# How long does a ridge with non-growing sidewalls take to close to a sharp edge?

I am working through a model of selective-area vapour epitaxy. A GaN stripe grows out of a mask opening of width 2 µm. It has a flat $c$-plane top and two $\{11\bar{2}2\}$ walls inclined at 58° to the base. The walls do not grow, and the top receives a constant total supply of material. For the initial rise of the top I take an assumed rate of 1 nm/s.

The finished triangle is 1.60 µm high. Dividing this height by the rate gives 1600 s, but dividing the area of the triangle by the supply gives 800 s. Which is the closing time, and how does the height depend on time? A constant supply on a vanishing top also seems to imply an infinite growth rate. How much does the closing time depend on that divergence?

---

## Answer

The area balance gives the closing time. The top narrows as it rises, so the same supply is spread over less surface and the rise accelerates. The problems below derive this from four premises.

1. The stripe is straight, infinitely long and symmetric. The coordinate $x$ runs across it from its centre, and $y$ runs upward from the base. The opening is $|x|\le w/2$. The mask has zero thickness, and nothing grows on it.
2. The cross-section is bounded by a flat top at height $h(t)$, with $h(0)=0$, and by two plane walls that start at the edges of the opening. Each wall makes an interior angle $\theta$ with the base, where $0<\theta<\pi/2$.
3. The walls are inert, meaning that their velocity along their own normal is zero.
4. The solid has constant density. The top receives and incorporates a constant volume $Fw$ per unit stripe length and unit time, spread evenly over its current width. The constant $F$ has the dimension of a velocity.

### Problem 1. The shape at a given height

*Find the top width $b$ and the cross-sectional area $A$ as functions of $h$. At what height does the top vanish?*

**Solution.** The right-hand wall has the outward normal $(\sin\theta,\cos\theta)$ and passes through the point $(w/2,0)$. By premise 3 it stays in the plane

$$x\sin\theta+y\cos\theta=\frac{w}{2}\sin\theta .$$

Each new layer on the top therefore lengthens the wall without displacing it. The upper corner lies at $x=b/2$, $y=h$, which gives

$$b=w-2h\cot\theta . \tag{1}$$

The area is the sum of the horizontal slices:

$$A=\int_0^h (w-2y\cot\theta)\,dy=wh-h^2\cot\theta . \tag{2}$$

The top vanishes when $b=0$. The height and area at closure are

$$h_c=\frac{w}{2}\tan\theta,\qquad A_c=\frac{w^2}{4}\tan\theta . \tag{3}$$

Both are fixed by $w$ and $\theta$ and do not contain the supply.

### Problem 2. The supply and the rate of rise

*(a) A uniform flux delivers a volume $F$ per unit horizontal area and unit time to the ridge. The walls pass all they receive to the top, and no material is exchanged with the mask. Show that the total supply to the top is that of premise 4.*

*(b) Find the rate $v=dh/dt$ and show that it increases with time.*

**Solution.** (a) The top collects $Fb$ directly. The two walls have a combined horizontal projection $2h\cot\theta=w-b$, so they collect $F(w-b)$. The sum is

$$Fb+F(w-b)=Fw$$

at every height: what the top loses in direct collection, it gains from the walls.

(b) In a time $dt$ the top adds a slice of area $b\,dh$, and this must equal the supply $Fw\,dt$. Hence

$$v=\frac{Fw}{b}=\frac{Fw}{w-2h\cot\theta}. \tag{4}$$

At the start $b=w$, so $F$ is the initial rate of rise. Equation (1) gives $db/dt=-2v\cot\theta$. Differentiating (4) and substituting $b=Fw/v$ then gives

$$\frac{dv}{dt}=-\frac{Fw}{b^2}\,\frac{db}{dt}=\frac{2\cot\theta}{Fw}\,v^3>0 . \tag{5}$$

This is the self-acceleration. A rising top narrows, and a narrower top rises faster, so that the acceleration is proportional to the cube of the rate.

### Problem 3. The height as a function of time

*Integrate (4) and find the closing time.*

**Solution.** Separating the variables gives $(w-2h\cot\theta)\,dh=Fw\,dt$. With $h(0)=0$ this integrates to

$$wh-h^2\cot\theta=Fwt ,$$

which by (2) says that the area equals the supply received so far. Multiplying by $\tan\theta$ and rearranging gives the quadratic

$$h^2-(w\tan\theta)\,h+Fwt\tan\theta=0 ,$$

with the roots

$$h=\frac{w\tan\theta}{2}\left(1\pm\sqrt{1-\frac{4Ft}{w\tan\theta}}\right).$$

The upper sign gives $h=w\tan\theta$ at $t=0$, contrary to the initial condition. The lower sign gives $h(0)=0$, so

$$\boxed{\,h(t)=\frac{w\tan\theta}{2}\left(1-\sqrt{1-\frac{4Ft}{w\tan\theta}}\right)\,} \tag{6}$$

The height reaches $h_c$ when the square root vanishes, at

$$\boxed{\,t_c=\frac{w\tan\theta}{4F}\,} \tag{7}$$

This equals $A_c/(Fw)$, the area of the triangle divided by the supply. Equation (6) holds for $0\le t\le t_c$ under premises 1 to 4. At $t_c$ no top remains to take up the supply, and the solution ends.

### Problem 4. How the growth is distributed in time

*Find $b(t)$ and $v(t)$. When is half the final height reached, and why does $h_c/F$ overestimate the closing time?*

**Solution.** With (3) and (7), equation (6) reads $h=h_c\left(1-\sqrt{1-t/t_c}\right)$. Inserting this into (1) and then (4) gives

$$b=w\sqrt{1-\frac{t}{t_c}},\qquad v=\frac{F}{\sqrt{1-t/t_c}} . \tag{8}$$

Thus $b^2$ falls linearly with time, with the slope $-w^2/t_c=-4Fw\cot\theta$. In terms of $h/h_c$ and $t/t_c$, ridges of all widths, angles and supplies follow one curve.

The Taylor expansion of (6) about $t=0$ is

$$h=Ft+\frac{F^2t^2}{w\tan\theta}+O(t^3).$$

The estimate $h_c/F$ keeps the first term and drops the acceleration.

Half the final height is reached when the square root in (8) equals $1/2$, that is, at $t=\tfrac34 t_c$. The upper half of the height is a triangle with a quarter of the area $A_c$, so it takes a quarter of the time.

The rate diverges as $t\to t_c$, but its integral is finite. Its time average is

$$\bar v=\frac{1}{t_c}\int_0^{t_c}\frac{F\,dt}{\sqrt{1-t/t_c}}=2F .$$

A top rising at the constant rate $F$ would therefore need $h_c/F=2t_c$. This is the factor of 2 between the two estimates in the question, and it is independent of $w$ and $\theta$.

Time runs from 0 to $2t_c$ in the plot, which compares the height (6) with the constant-rate estimate $Ft$ for $w$ = 2 µm, $\theta$ = 58° and the assumed $F$ = 1 nm/s. The two start with the same slope, but the ridge accelerates and reaches $h_c$ = 1.60 µm with a vertical tangent at $t_c$ = 800 s, after which its height is drawn as constant. The straight line is then only halfway up and needs 1600 s to reach the same height.

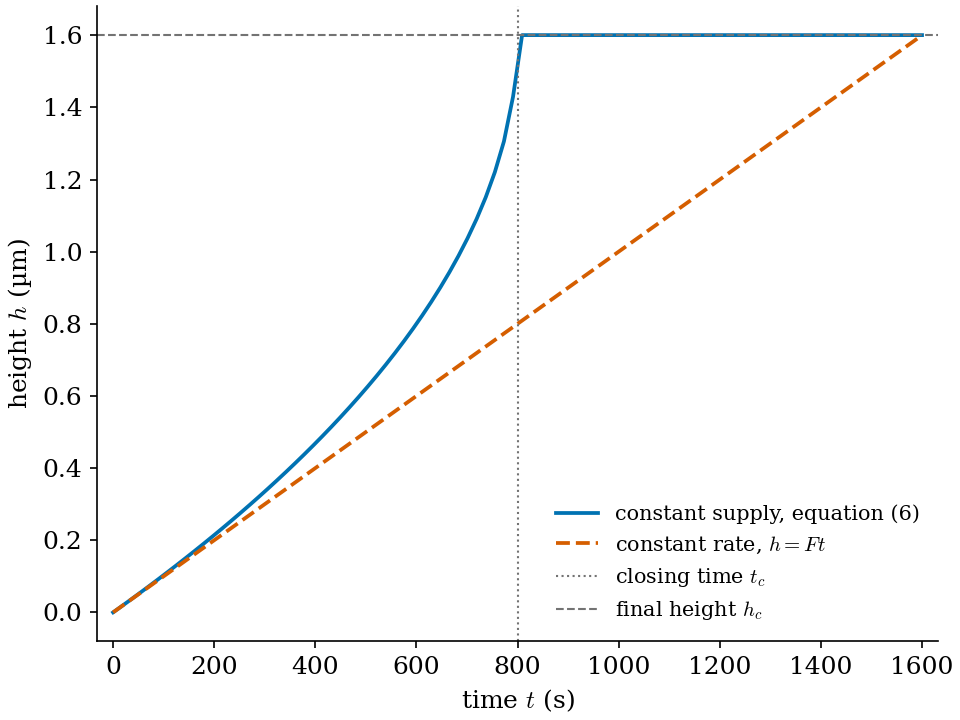

### Problem 5. Stopping before closure

*Growth is to stop at a top width $b_s$, with $0<b_s<w$. Find the stopping time. What fractional excess of supply would close the ridge within that same time?*

**Solution.** From (8), the stopping time and the time left until closure are

$$t_s=t_c\left(1-\frac{b_s^2}{w^2}\right),\qquad t_c-t_s=t_c\,\frac{b_s^2}{w^2}. \tag{9}$$

Now replace $F$ by $(1+\varepsilon)F$ and keep the duration $t_s$. The decrease of $b^2$ is proportional to the supply, so the final width obeys

$$b^2=w^2-(1+\varepsilon)(w^2-b_s^2)=b_s^2-\varepsilon\,(w^2-b_s^2).$$

The width vanishes at

$$\varepsilon_c=\frac{b_s^2}{w^2-b_s^2}. \tag{10}$$

For $\varepsilon_c<1$, a supply that is too low by the same fraction leaves $b^2=2b_s^2$, so the top is wider than intended by a factor $\sqrt2$.

### Problem 6. A ceiling on the growth rate

*Modify premise 4 so that the top cannot rise faster than a rate $v_m>F$. Supply that it cannot incorporate returns to the vapour. Find the new closing time.*

**Solution.** The rate is now the smaller of $Fw/b$ and $v_m$. Define $s=F/v_m<1$. Equation (4) holds until the top has narrowed to

$$b_*=\frac{Fw}{v_m}=sw ,$$

which by (9) happens at $t_*=t_c(1-s^2)$. By (1), the height still to be grown is then $\tfrac12 b_*\tan\theta=sh_c$. The top covers it at the constant rate $v_m$, in the time

$$\frac{sh_c}{v_m}=\frac{s^2h_c}{F}=2s^2t_c .$$

Adding the two stages gives

$$t_c'=t_c(1-s^2)+2s^2t_c=t_c\left(1+\frac{F^2}{v_m^2}\right). \tag{11}$$

The ceiling removes the divergence and delays closure by the fraction $(F/v_m)^2$. The final height is still $h_c$, since Problem 1 did not use the rate. For $v_m\to\infty$ equation (11) returns $t_c$. For $v_m\to F$ it gives $2t_c$, the constant-rate result of Problem 4.

### Problem 7. The GaN ridge

*A GaN stripe runs along $[1\bar{1}00]$, with a $c$-plane top and inert $(11\bar{2}2)$ and $(\bar{1}\bar{1}22)$ walls. Take $w$ = 2 µm, $\theta$ = 58° and the assumed $F$ = 1 nm/s.*

*(a) Find the closing height and time, and tabulate the growth.*

*(b) Find the stopping time and the critical excess of supply for a top width of 200 nm.*

*(c) Find the effect of an assumed ceiling $v_m$ = 20 nm/s.*

**Solution.** The times and rates below belong to the model, since they rest on the assumed $F$ and $v_m$.

(a) Here $\tan\theta$ = 1.60. Equations (3) and (7) give $h_c$ = 1.60 µm and $t_c$ = 800 s. Equations (6) and (8) give the intermediate stages:

| $t/t_c$ | $t$ (s) | $h$ (µm) | $b$ (µm) | $v$ (nm/s) |
|---|---|---|---|---|
| 0 | 0 | 0 | 2.00 | 1.00 |
| 1/4 | 200 | 0.214 | 1.73 | 1.15 |
| 1/2 | 400 | 0.469 | 1.41 | 1.41 |
| 3/4 | 600 | 0.800 | 1 | 2 |
| 9/10 | 720 | 1.09 | 0.632 | 3.16 |
| 1 | 800 | 1.60 | 0 | diverges |

After half the closing time the ridge has reached 29.3 % of its final height.

(b) By (9), growth must stop at $t_s$ = 792 s, which is 8.0 s before closure. The ridge is then 1.44 µm high and its top is rising at 10 nm/s. By (10), a supply too high by 1.01 % closes the ridge within the same time. A supply too low by the same fraction leaves a top 283 nm wide.

(c) The ceiling is reached at $b_*$ = 100 nm. This is narrower than the target of part (b), so the stopping time $t_s$ is unchanged. If growth continues to a sharp edge, (11) gives a delay of 2.0 s, or 0.25 % of $t_c$. The ridge closes at the same height of 1.60 µm, after 802 s with the ceiling and after 800 s without it.